# The delta-function term in the second derivatives of $1/r$

Away from the origin the second derivatives of $1/r$ follow from the chain rule. At the origin they acquire a delta function, whose coefficient fixes the contact field of a magnetic dipole and the isotropic hyperfine constant of a bound electron. At each prompt marked **Predict**, work out an answer before reading on.

## 1. Premises and conventions

Write $\mathbf r=(x_1,x_2,x_3)=(x,y,z)$, $r=|\mathbf r|$, $\mathbf n=\mathbf r/r$ and $\partial_i=\partial/\partial x_i$. Repeated Cartesian indices $i,j,k$ are summed. Volume integrals without limits cover all space. The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere and carry the Condon–Shortley phases.

**Test functions.** A test function $\varphi$ is smooth and, together with all its derivatives, falls faster than any power of $1/r$ at infinity. A distribution $u$ is specified by its values $\langle u,\varphi\rangle$ on test functions. The three-dimensional delta function is defined by $\langle\delta,\varphi\rangle=\varphi(0)$.

**Derivatives.** Each derivative of a distribution is moved onto the test function with a change of sign. Two derivatives give two changes of sign, so

$$\Big\langle \partial_i\partial_j\frac1r,\varphi\Big\rangle=\int\frac1r\,\partial_i\partial_j\varphi\,d^3r. \tag{1}$$

The integral converges at the origin because the volume element $r^2\,dr\,d\Omega$ outweighs $1/r$.

**Admissible functions.** Call $\varphi$ admissible if it is bounded and integrable and satisfies $|\varphi(\mathbf r)-\varphi(0)|\le\Lambda r$ for some constant $\Lambda$. Test functions are admissible by the mean value theorem. So is $e^{-r}$, which has a cusp at the origin.

**Spherical exclusion.** For a function $G$ that is singular at the origin, the symbol $\mathrm P$ means that a ball centred on the origin is removed and then shrunk:

$$\langle \mathrm P\,G,\varphi\rangle=\lim_{\epsilon\to0}\int_{r>\epsilon}G\,\varphi\,d^3r. \tag{2}$$

We shall need the angular integral of $n_in_j$. For $i\ne j$ the integrand is odd under the reflection $x_i\to-x_i$, and the integral vanishes. The three diagonal integrals are equal by symmetry, and they add up to $4\pi$ because $n_kn_k=1$. Hence

$$\int n_in_j\,d\Omega=\frac{4\pi}{3}\delta_{ij},\qquad \int(3n_in_j-\delta_{ij})\,d\Omega=0. \tag{3}$$

## 2. What the chain rule gives

For $r>0$ we have $\partial_ir=x_i/r$, and therefore $\partial_j(1/r)=-x_j/r^3$. A second differentiation gives the tensor

$$T_{ij}(\mathbf r)=\frac{3x_ix_j-r^2\delta_{ij}}{r^5}=\frac{3n_in_j-\delta_{ij}}{r^3}. \tag{4}$$

> **Predict.** Can $T_{ij}$ be the whole of $\partial_i\partial_j(1/r)$? Examine its trace, and then its integral near the origin.

The trace is $T_{kk}=(3-3)/r^3=0$. Yet the flux of $\nabla(1/r)=-\mathbf n/r^2$ through a sphere about the origin is $-4\pi$, whatever the radius. A vanishing Laplacian cannot supply this flux, so a contribution at the origin is missing.

There is a second difficulty. The integral of $|T_{ij}|$ over the shell $\epsilon<r<R$ is a positive angular factor times $\int_\epsilon^R dr/r=\ln(R/\epsilon)$, which diverges as $\epsilon\to0$. Thus $T_{ij}$ needs a prescription such as (2) before it defines a distribution. We must find the missing term and the prescription together.

## 3. Smoothing the singularity

Introduce a length $a>0$ and the smooth, spherically symmetric function

$$f_a(r)=\frac1{\sqrt{r^2+a^2}}.$$

> **Predict.** Why may $1/r$ in (1) be replaced by $f_a$, with the limit $a\to0$ taken after the integration?

For each $r>0$ the function $f_a$ tends to $1/r$, and $0<f_a\le1/r$. The integrand $f_a\,\partial_i\partial_j\varphi$ is therefore bounded in magnitude by the integrable function $|\partial_i\partial_j\varphi|/r$, which does not depend on $a$. These are the conditions of the dominated convergence theorem, which allows the limit and the integral to be exchanged.

At fixed $a$ we can integrate by parts twice. No boundary terms arise, since $f_a$ is smooth and $\varphi$ falls rapidly. This gives

$$\Big\langle \partial_i\partial_j\frac1r,\varphi\Big\rangle=\lim_{a\to0}\int\varphi\,\partial_i\partial_jf_a\,d^3r. \tag{5}$$

The derivatives on the right are ordinary derivatives.

## 4. Separating the ranks

A spherical tensor of rank $l$ is a set of $2l+1$ quantities that transform under rotations as the $Y_{lm}$ do. The product of two vectors contains the ranks 0, 1 and 2.

> **Predict.** Which of these ranks occur in $\partial_i\partial_j$, and with how many components?

The rank-1 part is the antisymmetric part, which vanishes because derivatives commute. The six symmetric components divide into the trace, of rank 0, and five traceless components, of rank 2:

$$\partial_i\partial_j=Q_{ij}(\nabla)+\frac13\delta_{ij}\nabla^2,\qquad Q_{ij}(\mathbf r)=x_ix_j-\frac13r^2\delta_{ij}. \tag{6}$$

Here $Q_{ij}(\nabla)$ means that each $x_k$ in the polynomial is replaced by $\partial_k$. Each $Q_{ij}(\mathbf r)$ is homogeneous of degree 2. It is also harmonic, since $\nabla^2(x_ix_j)=2\delta_{ij}$ and $\nabla^2r^2=6$. The five independent $Q_{ij}$ therefore span the same space as the five solid harmonics $r^2Y_{2m}$.

Operators of this kind are evaluated by **Hobson's theorem**. If $H_l$ is a harmonic polynomial, homogeneous of degree $l$, and $f$ is a smooth function of $r^2$, then

$$H_l(\nabla)f=H_l(\mathbf r)\,\mathcal D^lf,\qquad \mathcal D=\frac1r\frac{d}{dr}. \tag{7}$$

To prove it, write $H_l=C_{i_1\dots i_l}x_{i_1}\cdots x_{i_l}$ with symmetric coefficients. For $l\ge2$ the Laplacian of this polynomial is $l(l-1)C_{kki_3\dots i_l}x_{i_3}\cdots x_{i_l}$, so harmonicity means that $C$ vanishes when any two of its indices are contracted. The chain rule gives $\partial_if=x_i\mathcal Df$, and a second application gives

$$\partial_i\partial_jf=x_ix_j\,\mathcal D^2f+\delta_{ij}\,\mathcal Df. \tag{8}$$

Each further derivative either acts on the radial function, producing a coordinate and another $\mathcal D$, or acts on a coordinate, producing a Kronecker delta. Every term with a Kronecker delta contracts two indices of $C$ and drops out. The remaining term has $l$ coordinates and $l$ factors $\mathcal D$, which is (7).

> **Predict.** Find $\mathcal Df_a$ and $\mathcal D^2f_a$. Which of the two ranks will carry an overall factor $a^2$?

Since $\mathcal D=2\,d/d(r^2)$,

$$\mathcal Df_a=-(r^2+a^2)^{-3/2},\qquad \mathcal D^2f_a=3(r^2+a^2)^{-5/2}.$$

Hobson's theorem with $l=2$ gives the rank-2 part,

$$Q_{ij}(\nabla)f_a=\frac{3x_ix_j-r^2\delta_{ij}}{(r^2+a^2)^{5/2}}\equiv T^a_{ij}. \tag{9}$$

The trace of (8) gives the rank-0 part,

$$\nabla^2f_a=\frac{3r^2-3(r^2+a^2)}{(r^2+a^2)^{5/2}}=-4\pi w_a,\qquad w_a=\frac{3a^2}{4\pi(r^2+a^2)^{5/2}}. \tag{10}$$

The factor $a^2$ belongs to rank 0. Inserting (9) and (10) into (6), we obtain

$$\partial_i\partial_jf_a=T^a_{ij}-\frac{4\pi}{3}\delta_{ij}\,w_a. \tag{11}$$

## 5. The limit of the rank-0 part

> **Predict.** At every fixed $r>0$ the function $w_a$ tends to zero with $a$. Does its integral tend to zero as well?

It does not, because the central value $w_a(0)=3/(4\pi a^3)$ grows as the width shrinks. The weight inside a ball of radius $R$ is

$$\int_{r<R}w_a\,d^3r=\int_0^R\frac{3a^2r^2\,dr}{(r^2+a^2)^{5/2}}=\frac{R^3}{(R^2+a^2)^{3/2}}, \tag{12}$$

as you can confirm by differentiating the last expression with respect to $R$. Letting $R\to\infty$ shows that the total weight is 1 for every $a$.

Now take an admissible $\varphi$ and substitute $\mathbf r=a\mathbf s$:

$$\int w_a\varphi\,d^3r=\int\frac{3\,\varphi(a\mathbf s)}{4\pi(1+s^2)^{5/2}}\,d^3s\;\longrightarrow\;\varphi(0). \tag{13}$$

Dominated convergence applies because $\varphi$ is bounded and the weight is integrable, while $\varphi(a\mathbf s)\to\varphi(0)$ at each $\mathbf s$. Thus $w_a\to\delta$, and (10) becomes

$$\nabla^2\frac1r=-4\pi\,\delta(\mathbf r). \tag{14}$$

This supplies the flux that was missing in Section 2.

## 6. The limit of the rank-2 part

> **Predict.** At distances of order $a$, both $T^a_{ij}$ and $w_a$ scale as $a^{-3}$. Does $T^a_{ij}$ leave a delta function too?

The angular dependence decides. The function $T^a_{ij}$ is a radial function times $3n_in_j-\delta_{ij}$, so by (3) its integral over any ball centred on the origin is zero. We may therefore subtract the constant $\varphi(0)$ inside a ball of arbitrary fixed radius $R$ without changing the integral:

$$\int T^a_{ij}\varphi\,d^3r=\int_{r<R}T^a_{ij}\,[\varphi-\varphi(0)]\,d^3r+\int_{r>R}T^a_{ij}\,\varphi\,d^3r.$$

Every component obeys $|3n_in_j-\delta_{ij}|\le2$, and hence $|T^a_{ij}|\le2/r^3$. For admissible $\varphi$ the first integrand is bounded by $2\Lambda/r^2$, which is integrable over the ball. The second is bounded by $2|\varphi|/R^3$, which is integrable outside it. Neither bound depends on $a$, so dominated convergence gives

$$\lim_{a\to0}\int T^a_{ij}\varphi\,d^3r=\int_{r<R}T_{ij}\,[\varphi-\varphi(0)]\,d^3r+\int_{r>R}T_{ij}\,\varphi\,d^3r. \tag{15}$$

The first integral on the right converges absolutely, so it is the limit of the integrals over the shells $\epsilon<r<R$. On each such shell the term containing $\varphi(0)$ vanishes, again by (3). The two pieces then join into one integral over $r>\epsilon$:

$$\lim_{a\to0}\int T^a_{ij}\varphi\,d^3r=\lim_{\epsilon\to0}\int_{r>\epsilon}T_{ij}\varphi\,d^3r=\langle\mathrm P\,T_{ij},\varphi\rangle. \tag{16}$$

This proves that the limit with spherical exclusion exists, and that the rank-2 part equals it with no added delta function. Taking the linear combinations of the $Q_{ij}$ that form $\mathcal Y_{2m}(\mathbf r)=r^2Y_{2m}(\mathbf n)$, we can state the same result in spherical components:

$$\mathcal Y_{2m}(\nabla)\frac1r=3\,\mathrm P\,\frac{Y_{2m}(\mathbf n)}{r^3}. \tag{17}$$

## 7. The identity, and a check

> **Predict.** Combine (5), (11), (13) and (16). What multiplies $\delta(\mathbf r)$ in $\partial_z^2(1/r)$, and what in $\partial_x\partial_y(1/r)$?

The coefficients are $-4\pi/3$ and zero, since the three diagonal components share the Laplacian equally. The full result is

$$\boxed{\;\partial_i\partial_j\frac1r=\mathrm P\,\frac{3x_ix_j-r^2\delta_{ij}}{r^5}-\frac{4\pi}{3}\,\delta_{ij}\,\delta(\mathbf r)\;} \tag{18}$$

It holds in three dimensions as an identity between distributions, with $\mathrm P$ defined by (2). Because (13) and (16) were proved for all admissible functions, the right side also gives the limit of $\int\varphi\,\partial_i\partial_jf_a\,d^3r$ when $\varphi$ is admissible and has a cusp.

To check the $zz$ component, use dimensionless coordinates and $\varphi=(1+\lambda z^2)e^{-r^2}$ with a real constant $\lambda$.

> **Predict.** Which term of (18) responds to the 1 in this test function, and which to $\lambda z^2$?

The delta term sees $\varphi(0)=1$ and contributes $-4\pi/3$. In the other term the spherical part of $\varphi$ drops out by (3). With $u=\cos\theta=z/r$, the rest contributes

$$2\pi\lambda\int_{-1}^1(3u^2-1)u^2\,du\int_0^\infty re^{-r^2}dr=2\pi\lambda\cdot\frac8{15}\cdot\frac12=\frac{8\pi\lambda}{15}.$$

For the left side use the definition (1), with

$$\partial_z^2\varphi=\big[2\lambda-2+(4-10\lambda)z^2+4\lambda z^4\big]e^{-r^2}.$$

The angular averages of $z^2$ and $z^4$ are $r^2/3$ and $r^4/5$. The integrals of $re^{-r^2}$, $r^3e^{-r^2}$ and $r^5e^{-r^2}$ from zero to infinity are $1/2$, $1/2$ and 1. Therefore

$$\int\frac{\partial_z^2\varphi}{r}\,d^3r=4\pi\Big[\lambda-1+\frac{4-10\lambda}{6}+\frac{4\lambda}{5}\Big]=-\frac{4\pi}{3}+\frac{8\pi\lambda}{15}.$$

The two sides agree for every $\lambda$, which checks the two ranks separately.

## 8. The shape of the excluded region

> **Predict.** Replace the excluded ball by a shrinking cylinder. Does the coefficient of the delta function stay the same?

Let $V$ be a bounded convex region with a piecewise smooth surface and the origin in its interior. Let $\epsilon V$ be its scaled copy, with outward normal $\boldsymbol\nu$. The integral (1) converges absolutely, so it is the limit of the integral over the exterior of $\epsilon V$. Two integrations by parts, in which the outward normal of the exterior is $-\boldsymbol\nu$, give

$$\int_{\rm ext}\frac{\partial_i\partial_j\varphi}{r}\,d^3r=\int_{\rm ext}T_{ij}\varphi\,d^3r-\oint\frac{\nu_ix_j}{r^3}\,\varphi\,dS-\oint\frac{\nu_j}{r}\,\partial_i\varphi\,dS.$$

The area scales as $\epsilon^2$, so the last term is bounded by a constant times $\epsilon$ and vanishes in the limit. In the other surface term $x_j\,dS/r^3$ is independent of the scale, and $\varphi$ tends to $\varphi(0)$. Writing $\mathrm P_V$ for exclusion of the shape $V$, we find

$$\partial_i\partial_j\frac1r=\mathrm P_V\,T_{ij}-4\pi L_{ij}\,\delta(\mathbf r),\qquad L_{ij}=\frac1{4\pi}\oint_{\partial V}\frac{\nu_ix_j}{r^3}\,dS. \tag{19}$$

The trace $L_{kk}$ is the solid angle of a closed surface about the origin divided by $4\pi$, so it equals 1 for every such shape, in agreement with (14). For a centred ball, $\boldsymbol\nu=\mathbf n$ and (3) gives $L_{ij}=\delta_{ij}/3$. This is a second derivation of (18).

For a centred cylinder along $z$, with radius $b$ and half-height $d$, the curved side has $\nu_z=0$. The two end faces contribute equally to $L_{zz}$:

$$L_{zz}=\frac{2}{4\pi}\int_0^b\frac{d}{(s^2+d^2)^{3/2}}\,2\pi s\,ds=1-\frac{d}{\sqrt{b^2+d^2}}.$$

This runs from 0 for a long needle to 1 for a flat disc, so the coefficient does depend on the shape. The left side of (19) is fixed by (1), and subtracting (18) shows that the excluded integral changes by the compensating amount:

$$\mathrm P_V\,T_{ij}-\mathrm P\,T_{ij}=4\pi\Big(L_{ij}-\frac13\delta_{ij}\Big)\delta(\mathbf r).$$

The coefficient $-4\pi/3$ must therefore be quoted together with its rule of exclusion.

The integral over the end faces gives $L_{zz}$, which is plotted against the aspect ratio $d/b$ of the cylinder together with $L_{xx}=L_{yy}=(1-L_{zz})/2$, fixed by axial symmetry and $L_{kk}=1$. For a flat disc the whole delta term of (19) lies in the $zz$ component, while for a long needle it is shared equally between $xx$ and $yy$. The curves meet at the ball's value $1/3$ only for $d/b=2/\sqrt5$ ≈ 0.894, where the cylinder also gives the coefficient $-4\pi/3$.

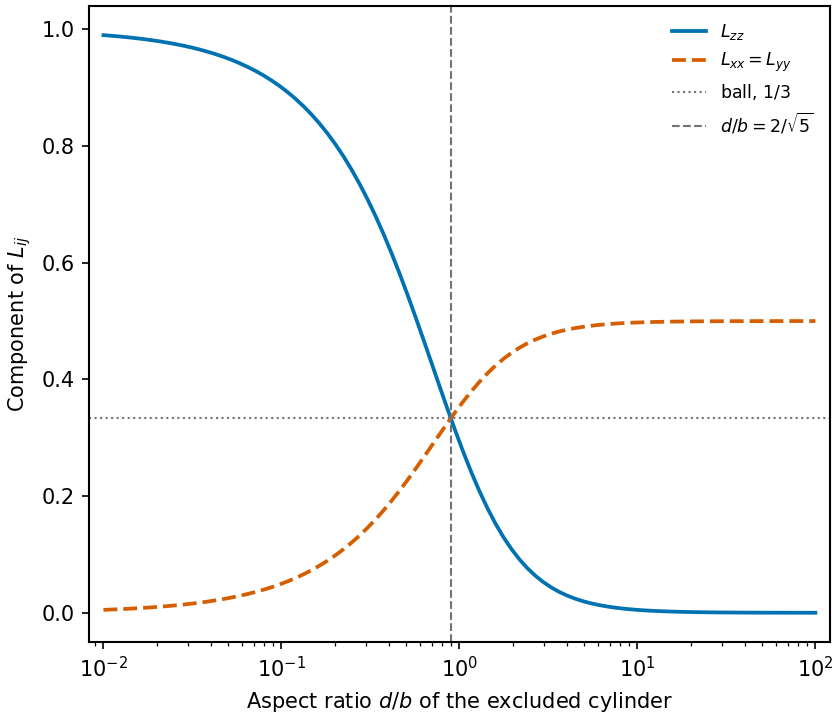

## 9. The field of a point magnetic dipole

This section uses Gaussian units and magnetostatics. We define a point dipole of moment $\mathbf m$ as the limit $a\to0$ of the magnetisation $\mathbf M=\mathbf m\,w_a$, whose total moment is $\mathbf m$ by (12). Its vector potential is

$$\mathbf A=\nabla\times\int\frac{\mathbf M(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=\nabla\times(\mathbf m f_a).$$

The second equality holds because the Coulomb integral of $w_a$ and the function $f_a$ solve the same Poisson equation (10) and both vanish at infinity. The identity $\nabla\times\nabla\times=\nabla\,\nabla\cdot{}-\nabla^2$ then gives the components of $\mathbf B=\nabla\times\mathbf A$:

$$B_i=m_j\,\partial_i\partial_jf_a-m_i\nabla^2f_a.$$

> **Predict.** Both terms produce a delta function. What is the net coefficient, and what is its sign?

By (11) the first term contains $-(4\pi/3)m_iw_a$, and by (10) the second is $+4\pi m_iw_a$. Their sum is $+(8\pi/3)m_iw_a$, so that $B_i=T^a_{ij}m_j+(8\pi/3)m_iw_a$. In the limit,

$$\boxed{\;\mathbf B=\mathrm P\,\frac{3\mathbf n(\mathbf n\cdot\mathbf m)-\mathbf m}{r^3}+\frac{8\pi}{3}\,\mathbf m\,\delta(\mathbf r)\;} \tag{20}$$

The field $\mathbf H=\mathbf B-4\pi\mathbf M$ has the same rank-2 part and the contact term $-(4\pi/3)\mathbf m\,\delta(\mathbf r)$.

We can check the coefficient from the potential away from the origin, which in the limit is $\mathbf A=\mathbf m\times\mathbf n/r^2$. The integral of a curl over a centred ball is a surface integral, and (3) evaluates it:

$$\int_{r<R}\mathbf B\,d^3r=\oint\mathbf n\times\mathbf A\,dS=\int\big[\mathbf m-\mathbf n(\mathbf n\cdot\mathbf m)\big]\,d\Omega=\frac{8\pi}{3}\,\mathbf m.$$

The first term of (20) integrates to zero over this ball, so the contact term carries the whole amount.

In SI units, used from here on, the right side of (20) is multiplied by $\mu_0/4\pi$. The contact term becomes $(2\mu_0/3)\,\mathbf m\,\delta(\mathbf r)$.

## 10. The hyperfine interaction

Place a nucleus with moment $\mathbf m=g_N\mu_N\mathbf I$ at the origin, and give an electron the spin moment $-g_e\mu_B\mathbf S$, with $g_e>0$. The spins are measured in units of $\hbar$, and $\mu_N$ and $\mu_B$ are the nuclear and Bohr magnetons. We make three further assumptions:

- The electron is nonrelativistic and has no spin–orbit coupling. Its spin couples to the nuclear field through the energy $g_e\mu_B\,\mathbf S\cdot\mathbf B$.
- Its orbital state $\psi$ is nondegenerate, real, continuous and normalised, and the density $\rho=\psi^2$ is admissible.
- The coupling is treated in first-order perturbation theory, with $a\to0$ taken in the expectation value.

A real orbital carries no current, so the orbital motion has no first-order coupling to $\mathbf A$. Averaging the spin energy over $\rho$ with (20) leaves an operator on the two spins:

$$H_{\rm hf}=A_{\rm hf}\,\mathbf S\cdot\mathbf I+S_iW_{ij}I_j,$$

$$A_{\rm hf}=\frac{2\mu_0}{3}\,g_eg_N\mu_B\mu_N\,\rho(0),\qquad W_{ij}=\frac{\mu_0}{4\pi}\,g_eg_N\mu_B\mu_N\,\langle\mathrm P\,T_{ij},\rho\rangle. \tag{21}$$

> **Predict.** Expand $\psi=\sum_{lm}\psi_{lm}(r)Y_{lm}$ about the nucleus. Which components feed $A_{\rm hf}$, and which feed $W_{ij}$?

As $r\to0$, continuity gives $\psi_{lm}(r)\to\psi(0)\int Y_{lm}^*\,d\Omega$, which is zero for $l\ge1$. The constant $A_{\rm hf}$ is thus set by the $s$ component.

By (17), the spherical components of $W$ contain the angular factor $Y_{2q}$. Gaunt's formula for a product of three harmonics gives, in terms of Clebsch–Gordan coefficients,

$$\int Y_{l'm'}^*Y_{2q}Y_{lm}\,d\Omega=\sqrt{\frac{5(2l+1)}{4\pi(2l'+1)}}\;\langle l,0;\,2,\,0|l',0\rangle\,\langle l,m;\,2,\,q|l',m'\rangle.$$

This vanishes unless $l+l'$ is even and $|l-l'|\le2\le l+l'$. The product of two $s$ components therefore contributes nothing to $W$.

> **Predict.** Suppose $\rho$ is not spherical but is invariant under the rotations of a regular tetrahedron centred on the nucleus. Can $W$ be nonzero?

The excluded ball is invariant under rotations, so $W$ inherits every rotational symmetry of $\rho$. Choose the three twofold axes as coordinate axes. The half-turn about $z$ reverses $W_{xz}$ and $W_{yz}$, and the half-turn about $x$ reverses $W_{xy}$, so these components vanish. The threefold rotation about the cube diagonal permutes $x$, $y$ and $z$, so the diagonal components are equal. Their sum is zero because $T_{kk}=0$. Hence $W=0$, and the whole first-order interaction comes from the delta function.

For $I=1/2$ the total spin $J$ is 0 or 1, and $\mathbf S\cdot\mathbf I=\tfrac12[J(J+1)-\tfrac32]$. With $W=0$ the triplet lies at $A_{\rm hf}/4$ and the singlet at $-3A_{\rm hf}/4$. Their separation in zero applied field is $A_{\rm hf}$.

## 11. Numerical illustration: a model of the phosphorus donor in silicon

Model the donor as a singly charged centre with an assumed nuclear spin $1/2$, in a crystal with $N$ equivalent conduction-band minima. Take the orbital to be

$$\psi(\mathbf r)=F(r)\,\frac1{\sqrt N}\sum_{v=1}^N\chi_v(\mathbf r).$$

The Bloch functions $\chi_v$ are assumed bounded, with bounded gradients and with unit mean square over a lattice cell. Each has the same real value $\sqrt\eta$ at the nucleus. Their sum is assumed real, with a square that has tetrahedral symmetry, so that $W=0$. In normalising $\psi$, the model treats the envelope $F$ as constant over a cell and drops the cross terms between different minima. The norm of $\psi$ is then that of $F$.

The envelope is taken as the ground state of

$$-\frac{\hbar^2}{2m_*}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\kappa r},$$

with an isotropic effective mass $m_*$ and a dielectric constant $\kappa$. Since $\nabla^2e^{-r/a_*}=(a_*^{-2}-2/(a_*r))\,e^{-r/a_*}$, this nodeless function is an eigenfunction when the terms in $1/r$ cancel. That condition and the normalisation give

$$F=\frac{e^{-r/a_*}}{\sqrt{\pi a_*^3}},\qquad a_*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{m_*e^2}=\kappa\,\frac{m_e}{m_*}\,a_0,$$

where $a_0$ is the Bohr radius and $m_e$ the electron mass. We assume that the symmetric combination $\psi$ is split off in energy from the other $N-1$ combinations of the $\chi_v$, so that it is nondegenerate. Its density has a cusp but is admissible, so (21) applies.

> **Predict.** Does the density at the nucleus grow as $N$, grow as $N^2$, or stay independent of $N$?

The $N$ amplitudes add in phase, and the prefactor is $1/\sqrt N$. Thus $\psi(0)=\sqrt{N\eta}\,F(0)$, and the density grows as $N$:

$$\rho(0)=\frac{N\eta}{\pi a_*^3},\qquad A_{\rm hf}=\frac{2\mu_0}{3}\,g_eg_N\mu_B\mu_N\,\frac{N\eta}{\pi a_*^3}. \tag{22}$$

For $\kappa$ we use the static dielectric constant of silicon, 11.7 (compiled value at 300 K, Ioffe Institute). The other inputs are assumed parameters of the model: $m_*/m_e$ = 0.3, $N$ = 6, $\eta$ = 200, $g_e$ = 2 and $g_N$ = 2.2. The results below therefore belong to the model and are not properties of the real donor.

| Quantity | Value |
|---|---|
| Envelope radius $a_*$ | 2.06 nm |
| Envelope density $F(0)^2$ | 3.62 × 10¹⁹ cm⁻³ |
| Density at the nucleus $\rho(0)$ | 4.35 × 10²² cm⁻³ |
| Hyperfine constant $A_{\rm hf}$ | 4.68 × 10⁻⁸ eV |

> **Predict.** What splitting would result if the delta term were left out of (20)? What if its coefficient were $-4\pi/3$?

Without the delta term the first-order splitting would be zero, because $W=0$. With the coefficient $-4\pi/3$ it would have half the size and the opposite sign, placing the singlet above the triplet. With the derived coefficient $+8\pi/3$, the triplet of the model donor lies above the singlet, and their separation divided by Planck's constant is $A_{\rm hf}/h$ = **11.3 MHz**.